\section*{Hydrogen pressure that maximises the bare-site fraction in an HCl--H$_2$ ambient}

\subsection*{Question}

A silicon surface is held at temperature $T$ in a mixture of H$_2$ and HCl. Both gases adsorb dissociatively and compete for the same sites. The partial pressure $P_{\mathrm{HCl}}>0$ is fixed, and $P_{\mathrm{H_2}}$ can be varied independently.

\begin{enumerate}
\item Derive the equilibrium fraction of bare sites.
\item Find the hydrogen pressure that makes this fraction largest, the largest value, and the coverages there.
\item Evaluate the result for a model surface at 1000 K.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{itemize}
\item The surface has $M$ equivalent sites. Each site is bare, holds one H atom, or holds one Cl atom. The numbers of such sites are $N_*$, $N_{\mathrm H}$ and $N_{\mathrm{Cl}}$, and the fractions are $\theta_i=N_i/M$.
\item An adsorbed atom contributes a free energy $f_{\mathrm H}$ or $f_{\mathrm{Cl}}$, measured from the bare site and independent of the occupation of other sites. All arrangements with the same numbers of atoms are therefore equally probable.
\item The gases are ideal. Their chemical potentials per molecule are $\mu_j=\mu_j^\circ+k_{\mathrm B}T\ln(P_j/P^\circ)$, with standard pressure $P^\circ$.
\item Two reactions are at equilibrium, where $*$ denotes a bare site and $\mathrm H*$, $\mathrm{Cl}*$ denote occupied ones:
\begin{equation}
\mathrm{H_2}+2\,{*}\rightleftharpoons 2\,\mathrm{H}{*},\qquad
\mathrm{HCl}+2\,{*}\rightleftharpoons \mathrm{H}{*}+\mathrm{Cl}{*}.
\label{eq:reactions}
\end{equation}
\item No other adsorbate enters the site balance, and deposition and etching of silicon are left out of the model.
\end{itemize}

\subsection*{Solution, part 1: the bare-site fraction}

\paragraph{Free energy of the adsorbed layer.} The number of arrangements is $M!/(N_{\mathrm H}!\,N_{\mathrm{Cl}}!\,N_*!)$, so that
\begin{equation}
F=N_{\mathrm H}f_{\mathrm H}+N_{\mathrm{Cl}}f_{\mathrm{Cl}}
-k_{\mathrm B}T\ln\frac{M!}{N_{\mathrm H}!\,N_{\mathrm{Cl}}!\,N_*!},
\qquad N_*=M-N_{\mathrm H}-N_{\mathrm{Cl}}.
\end{equation}
For large occupation numbers, Stirling's formula $\ln N!\simeq N\ln N-N$ gives
\begin{equation}
F=N_{\mathrm H}f_{\mathrm H}+N_{\mathrm{Cl}}f_{\mathrm{Cl}}
+k_{\mathrm B}T\left(N_{\mathrm H}\ln N_{\mathrm H}+N_{\mathrm{Cl}}\ln N_{\mathrm{Cl}}+N_*\ln N_*-M\ln M\right).
\label{eq:F}
\end{equation}
The linear terms cancel because the three occupation numbers add up to $M$. Adding one H atom at fixed $M$ and $N_{\mathrm{Cl}}$ removes one bare site, $\partial N_*/\partial N_{\mathrm H}=-1$. Differentiation of \eqref{eq:F} therefore yields
\begin{equation}
\mu_{\mathrm H}=\frac{\partial F}{\partial N_{\mathrm H}}
=f_{\mathrm H}+k_{\mathrm B}T\ln\frac{\theta_{\mathrm H}}{\theta_*},
\qquad
\mu_{\mathrm{Cl}}=\frac{\partial F}{\partial N_{\mathrm{Cl}}}
=f_{\mathrm{Cl}}+k_{\mathrm B}T\ln\frac{\theta_{\mathrm{Cl}}}{\theta_*}.
\label{eq:mu}
\end{equation}

\paragraph{Equilibrium with the gas.} Let $\xi_1$ and $\xi_2$ be the net numbers of H$_2$ and HCl molecules taken up by an initially bare surface. By \eqref{eq:reactions}, $N_{\mathrm H}=2\xi_1+\xi_2$ and $N_{\mathrm{Cl}}=\xi_2$. At fixed temperature and fixed gas chemical potentials, equilibrium minimises
\begin{equation}
\Omega=F-\mu_{\mathrm{H_2}}\xi_1-\mu_{\mathrm{HCl}}\xi_2 .
\end{equation}
Since $\xi_1$ and $\xi_2$ vary independently, both derivatives vanish:
\begin{equation}
2\mu_{\mathrm H}=\mu_{\mathrm{H_2}},\qquad
\mu_{\mathrm H}+\mu_{\mathrm{Cl}}=\mu_{\mathrm{HCl}} .
\label{eq:balance}
\end{equation}

\paragraph{Mass-action laws.} Define the standard free energies of adsorption per molecule,
\begin{equation}
\Delta G^\circ_{\mathrm{H_2}}=2f_{\mathrm H}-\mu^\circ_{\mathrm{H_2}},\qquad
\Delta G^\circ_{\mathrm{HCl}}=f_{\mathrm H}+f_{\mathrm{Cl}}-\mu^\circ_{\mathrm{HCl}},
\end{equation}
and the equilibrium constants
\begin{equation}
K_j=\frac{1}{P^\circ}\exp\left(-\frac{\Delta G^\circ_j}{k_{\mathrm B}T}\right),
\qquad j=\mathrm{H_2},\ \mathrm{HCl}.
\label{eq:K}
\end{equation}
Insertion of \eqref{eq:mu} and the ideal-gas chemical potentials into \eqref{eq:balance}, followed by exponentiation, gives
\begin{equation}
\frac{\theta_{\mathrm H}^2}{\theta_*^2}=K_{\mathrm{H_2}}P_{\mathrm{H_2}}\equiv A,
\qquad
\frac{\theta_{\mathrm H}\theta_{\mathrm{Cl}}}{\theta_*^2}=K_{\mathrm{HCl}}P_{\mathrm{HCl}}\equiv B .
\label{eq:massaction}
\end{equation}
Coverages are positive, so the positive root of the first law applies. Division of the second law by $\theta_{\mathrm H}/\theta_*$ then gives the chlorine ratio:
\begin{equation}
\frac{\theta_{\mathrm H}}{\theta_*}=\sqrt A,\qquad
\frac{\theta_{\mathrm{Cl}}}{\theta_*}=\frac{B}{\sqrt A}.
\label{eq:ratios}
\end{equation}

\paragraph{Site balance.} Substitution of \eqref{eq:ratios} into $\theta_*+\theta_{\mathrm H}+\theta_{\mathrm{Cl}}=1$ gives
\begin{equation}
\boxed{\;\theta_*=\frac{1}{1+\sqrt A+B/\sqrt A}\;}
\label{eq:theta}
\end{equation}
The term $\sqrt A$ counts sites blocked by hydrogen, relative to bare sites. The term $B/\sqrt A$ counts sites blocked by chlorine on the same scale. More H$_2$ increases the first and decreases the second. The decrease corresponds to the combined reaction
\begin{equation}
\mathrm{Cl}{*}+\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{HCl}+{*},
\end{equation}
which is half the first reaction in \eqref{eq:reactions} minus the second.

\subsection*{Solution, part 2: the maximum}

At fixed $T$ and $P_{\mathrm{HCl}}$, the quantity $B$ is constant, while $A$ is proportional to $P_{\mathrm{H_2}}$. Put $x=\sqrt A>0$. The denominator of \eqref{eq:theta} can be rearranged by completing a square:
\begin{equation}
1+x+\frac Bx=1+2\sqrt B+\frac{(x-\sqrt B)^2}{x}.
\label{eq:square}
\end{equation}
The last term is non-negative and vanishes if and only if $x=\sqrt B$. The denominator therefore has a unique global minimum at $A=B$, and the bare-site fraction has a unique global maximum there:
\begin{equation}
\boxed{\;A=B,\qquad
P_{\mathrm{H_2}}^{\mathrm{opt}}=\frac{K_{\mathrm{HCl}}}{K_{\mathrm{H_2}}}P_{\mathrm{HCl}},
\qquad
\theta_*^{\max}=\frac{1}{1+2\sqrt B}\;}
\label{eq:max}
\end{equation}
With \eqref{eq:K}, the optimum pressure becomes
\begin{equation}
P_{\mathrm{H_2}}^{\mathrm{opt}}=P_{\mathrm{HCl}}
\exp\left(\frac{\Delta G^\circ_{\mathrm{H_2}}-\Delta G^\circ_{\mathrm{HCl}}}{k_{\mathrm B}T}\right).
\label{eq:popt}
\end{equation}

\paragraph{Check by differentiation.} From \eqref{eq:theta},
\begin{equation}
\frac{\partial\theta_*}{\partial A}
=-\frac{\theta_*^2}{2\sqrt A}\left(1-\frac BA\right).
\end{equation}
The derivative is positive for $A<B$ and negative for $A>B$, which confirms the maximum. In both limits $A\to0$ and $A\to\infty$ at fixed $B$, $\theta_*\to0$: chlorine fills the surface in the first limit and hydrogen in the second.

\paragraph{Coverages at the maximum.} The ratios \eqref{eq:ratios} give $\theta_{\mathrm{Cl}}/\theta_{\mathrm H}=B/A$. At $A=B$ the two coverages are equal:
\begin{equation}
\theta_{\mathrm H}=\theta_{\mathrm{Cl}}=\frac{\sqrt B}{1+2\sqrt B}.
\label{eq:equal}
\end{equation}
Equal coverages therefore identify the optimum. Chlorine in excess calls for more H$_2$, and hydrogen in excess calls for less.

\paragraph{Away from the maximum.} Write $P_{\mathrm{H_2}}=s\,P_{\mathrm{H_2}}^{\mathrm{opt}}$, hence $A=sB$. Then
\begin{equation}
\theta_*(s)=\frac{1}{1+\sqrt B\left(\sqrt s+1/\sqrt s\right)}.
\label{eq:s}
\end{equation}
This expression is unchanged by $s\to1/s$. Two pressures whose geometric mean is $P_{\mathrm{H_2}}^{\mathrm{opt}}$ thus give the same bare-site fraction. Since $\theta_{\mathrm H}=\sqrt{sB}\,\theta_*$ and $\theta_{\mathrm{Cl}}=\sqrt{B/s}\,\theta_*$, the H and Cl coverages are interchanged between these two pressures.

\paragraph{The role of the fixed HCl pressure.} If the gas composition is fixed instead, $B=\rho A$ with constant $\rho>0$, and \eqref{eq:theta} becomes
\begin{equation}
\theta_*=\frac{1}{1+(1+\rho)\sqrt A}.
\end{equation}
This decreases monotonically with $A$. Raising both pressures together therefore has no interior optimum. The maximum in \eqref{eq:max} belongs to a variation of $P_{\mathrm{H_2}}$ at constant $P_{\mathrm{HCl}}$.

\subsection*{Solution, part 3: numerical illustration}

Take $T=1000$ K, $P_{\mathrm{HCl}}=0.1$ torr and $P^\circ=760$ torr. The model surface has the assumed standard free energies $\Delta G^\circ_{\mathrm{H_2}}=-0.10$ eV and $\Delta G^\circ_{\mathrm{HCl}}=-0.55$ eV per molecule at this temperature. The results below belong to this model and are not measured properties of silicon.

Equation \eqref{eq:K} gives the dimensionless constants $K_{\mathrm{H_2}}P^\circ=$ 3.19 and $K_{\mathrm{HCl}}P^\circ=$ 591. Hence $B=K_{\mathrm{HCl}}P_{\mathrm{HCl}}=$ 0.0778. By \eqref{eq:popt}, the optimum hydrogen pressure is
\[
P_{\mathrm{H_2}}^{\mathrm{opt}}=\text{18.5 torr}.
\]
For comparison, consider a hydrogen pressure of 80 torr, which lies above the optimum, and its mirror pressure $(P_{\mathrm{H_2}}^{\mathrm{opt}})^2/P_{\mathrm{H_2}}=$ 4.29 torr. Equations \eqref{eq:ratios} and \eqref{eq:theta} give the following fractions.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $P_{\mathrm{H_2}}$ (torr) & $\theta_*$ & $\theta_{\mathrm H}$ & $\theta_{\mathrm{Cl}}$ \\
\hline
Mirror pressure & 4.29 & 0.583 & 0.0783 & 0.338 \\
Optimum & 18.5 & 0.642 & 0.179 & 0.179 \\
Comparison pressure & 80 & 0.583 & 0.338 & 0.0783 \\
\hline
\end{tabular}
\end{center}

The outer rows have the same bare-site fraction and interchanged coverages, as \eqref{eq:s} requires. Lowering the hydrogen pressure from 80 torr to 18.5 torr at constant $P_{\mathrm{HCl}}$ raises the bare-site fraction from 0.583 to its maximum, 0.642, where hydrogen and chlorine each occupy a fraction 0.179 of the sites.

Evaluating \eqref{eq:ratios} and \eqref{eq:theta} over a continuous range of hydrogen pressures extends the three rows of the table to curves, drawn for the model surface at $T=1000$ K and $P_{\mathrm{HCl}}=0.1$ torr. The bare-site fraction peaks at the marked pressure $P_{\mathrm{H_2}}^{\mathrm{opt}}$, exactly where the hydrogen and chlorine coverages cross. Towards the low-pressure end chlorine occupies most of the sites, and towards the high-pressure end hydrogen does.

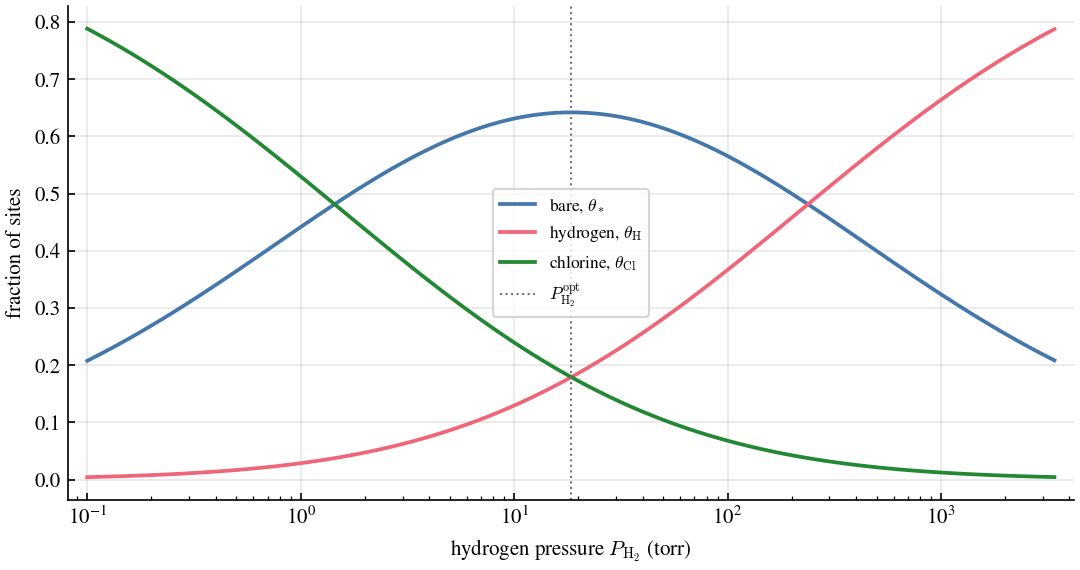

